# Steps, terraces and solute trapping on Si(511)

A melted silicon layer containing dilute Sb regrows with a (511) mean front. How does the partition coefficient respond when the front speed, the terrace exchange or the orientation changes?

## The model and its conventions

The front advances at speed $V$ along its mean normal. It consists of (111) terraces tilted by $\theta$ from the mean front, with $0<\theta<\pi/2$, separated by equally spaced steps of height $d$. The partition coefficient is $k=C_S/C_L$, where $C_S$ is the solute concentration in the finished solid and $C_L$ that in the liquid at the interface. The premises are:

- $C_L$ is constant along the front and in time, and solid and liquid have equal density.
- Steps and terraces share one equilibrium value $k_e<1$.
- The top layer exchanges solute with the liquid until the next step covers it. Its composition is then frozen.
- Each change below leaves all other parameters fixed.

For (511) and (111),

$$\cos\theta=\frac{5+1+1}{\sqrt{5^2+1^2+1^2}\,\sqrt{1^2+1^2+1^2}}=\frac79,$$

so $\theta$ is 38.9°.

**Pause and predict.** The front moves at $V$. Do the steps move faster or slower than that?

Let $x$ run along the terrace in the direction of step motion and $z$ along the terrace normal. The mean front obeys

$$x\sin\theta+z\cos\theta=Vt.$$

At fixed $z$ this gives the step speed $V/\sin\theta$, which is faster than $V$. At fixed $x$, the front rises at $V/\cos\theta$, so successive steps pass after a time $\tau=d\cos\theta/V$.

## From the step to the finished solid

**Capture at the step.** Let $C_0$ be the concentration just behind a step. The solute rejected by the moving step equals the exchange flux back into the liquid, where $V_L$ is the step diffusive speed:

$$\frac{V}{\sin\theta}(C_L-C_0)=V_L(C_0-k_eC_L).$$

With $b=V/(V_L\sin\theta)$, this gives

$$\frac{C_0}{C_L}-k_e=(1-k_e)\frac{b}{1+b}.$$

**Escape through the terrace.** With terrace diffusive speed $V_T$, the concentration $C$ of the exposed layer obeys

$$d\,\frac{dC}{dt}=-V_T(C-k_eC_L).$$

**Pause and predict.** Does a thicker layer keep more of its excess solute?

Over the exposure time $\tau$, the excess $C-k_eC_L$ shrinks by the factor $\exp(-V_T\tau/d)=\exp(-V_T\cos\theta/V)$. The thickness cancels: the concentration of a thicker layer falls more slowly, but the layer is exposed for longer. Hence

$$k=k_e+(1-k_e)\frac{b}{1+b}\exp\!\left(-\frac{V_T\cos\theta}{V}\right).$$

## The starting point

Take $V$ = 5 m/s and assume $k_e$ = 0.02, $V_L$ = 20 m/s and $V_T$ = 4 m/s. The numerical results belong to this model with these assumed parameters. It has $b$ = 0.398 and $k$ = 0.170.

The changes are easiest to follow through the trapped excess $\Delta=k-k_e$.

## Change 1: a faster front

Raise $V$ from 5 to 6 m/s.

**Pause and predict.** Do capture and escape act together or against each other?

**Reasoning.** They act together. Faster steps capture more solute, and shorter exposure lets less escape, so $k$ rises. For the size, use the logarithmic slope

$$s=\frac{\partial\ln\Delta}{\partial\ln V}=\frac1{1+b}+\frac{V_T\cos\theta}{V}.$$

At the start $s$ = 1.34. Both terms fall as $V$ rises, so the ratio of new to old speed, raised to this initial $s$, is an upper bound on the growth of $\Delta$. The bound is a factor of 1.28.

**Calculation.** The full formula multiplies $\Delta$ by 1.26 and gives $k$ = 0.209.

## Change 2: easier escape through terraces

Return to the starting point and raise the assumed $V_T$ from 4 to 5 m/s.

**Pause and predict.** Which factor in $\Delta$ changes?

**Reasoning.** Capture at the step contains no $V_T$. Escape becomes faster during an unchanged exposure time, so $k$ falls. An increase $\delta V_T$ multiplies $\Delta$ by

$$\exp\!\left(-\frac{\delta V_T\cos\theta}{V}\right).$$

**Calculation.** This factor is 0.856, and $k$ becomes 0.148.

## Change 3: Si(311) in place of Si(511)

Return to the starting point and change the orientation to (311), with (111) terraces as before. Now

$$\cos\theta=\frac{3+1+1}{\sqrt{3^2+1^2+1^2}\,\sqrt3},$$

and the tilt falls to 29.5°.

**Pause and predict.** A smaller tilt makes the steps faster. Does that settle the sign?

**Reasoning.** It does not, because a smaller tilt also lengthens the exposure $\tau$. More capture competes with more escape. The slope with respect to tilt, in radians, decides:

$$G(\theta)=\frac{\partial\ln\Delta}{\partial\theta}=\frac{V_T\sin\theta}{V}-\frac{V_L\cos\theta}{V_L\sin\theta+V}.$$

When $V_L\cos\theta>V_T\sin\theta$, as holds for both orientations here, $G$ is negative above the speed

$$V^*=\frac{V_TV_L\sin^2\theta}{V_L\cos\theta-V_T\sin\theta}$$

and positive below it. For (511), $V^*$ is 2.42 m/s. The front is faster than this, so $G<0$ and reducing the tilt should raise $k$.

The size follows from the derivative of the slope,

$$\frac{\partial G}{\partial\theta}=\frac{V_T\cos\theta}{V}+\frac{V_L(V_L+V\sin\theta)}{(V_L\sin\theta+V)^2}>0.$$

Thus $\ln\Delta$ is convex in $\theta$ and lies above its tangent. With $\delta\theta$ the change in tilt, $\exp(G\,\delta\theta)$ is a lower bound on the factor for $\Delta$. Evaluated with $G$ at (511), the bound is 1.07. It exceeds 1, which confirms the sign for the whole change.

**Calculation.** The full formula multiplies $\Delta$ by 1.10 and gives $k$ = 0.184.

## Change 4: the same orientation change on a slow front

Now start from (511) at $V$ = 1 m/s, where $k$ = 0.0232, and again change the orientation to (311).

**Pause and predict.** Does $k$ rise as before?

**Reasoning.** For (311), $V^*$ is 1.26 m/s. The slow front lies below $V^*$ at both orientations, so $G$ is positive at both ends. Since $G$ increases with $\theta$, it is positive throughout the interval between them. Reducing the tilt therefore lowers $k$: the longer exposure now outweighs the better capture. The tangent at (511) limits the loss, because the factor for $\Delta$ cannot fall below 0.798.

**Calculation.** The factor is 0.864, and $k$ becomes 0.0228.

## Compare your predictions

| Change | $k$ before | $k$ after | Factor for $\Delta$ |
|---|---:|---:|---:|
| Faster front | 0.170 | 0.209 | 1.26 |
| Larger $V_T$ | 0.170 | 0.148 | 0.856 |
| (511) to (311), $V$ = 5 m/s | 0.170 | 0.184 | 1.10 |
| (511) to (311), $V$ = 1 m/s | 0.0232 | 0.0228 | 0.864 |

The last two rows have opposite signs because the tilt enters twice: through the speed of the steps that capture solute, and through the time available for its escape.

The plot below shows the factor by which changing (511) to (311) multiplies $\Delta$ as a function of front speed, with $V_L$ = 20 m/s and $V_T$ = 4 m/s held fixed. The curve crosses 1 at $V$ = 1.76 m/s: on slower fronts the longer exposure wins and $k$ falls, while on the faster fronts shown the better capture wins and $k$ rises.

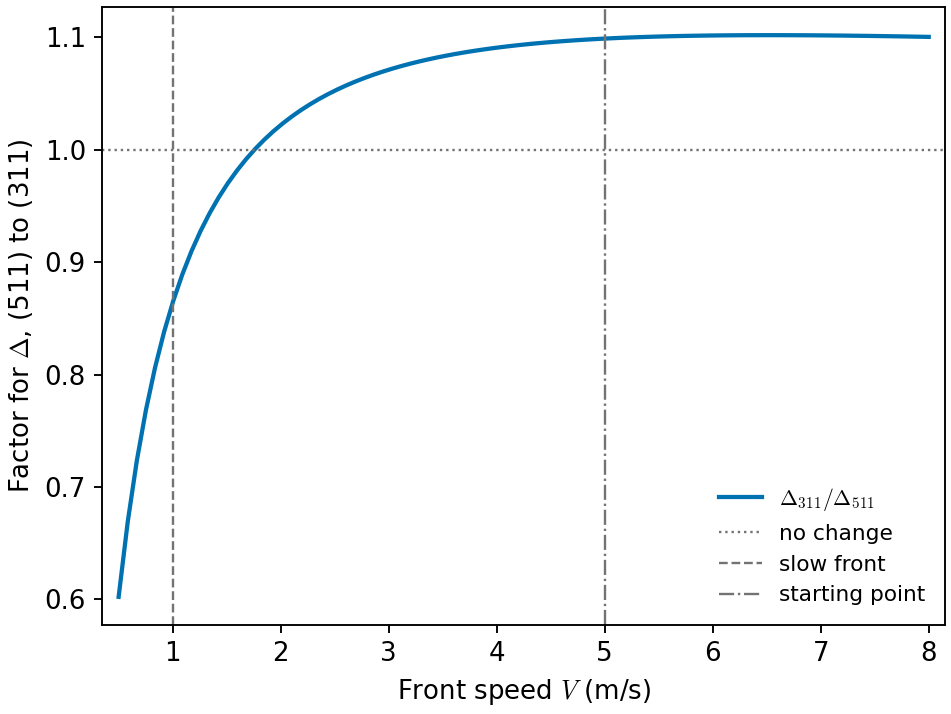

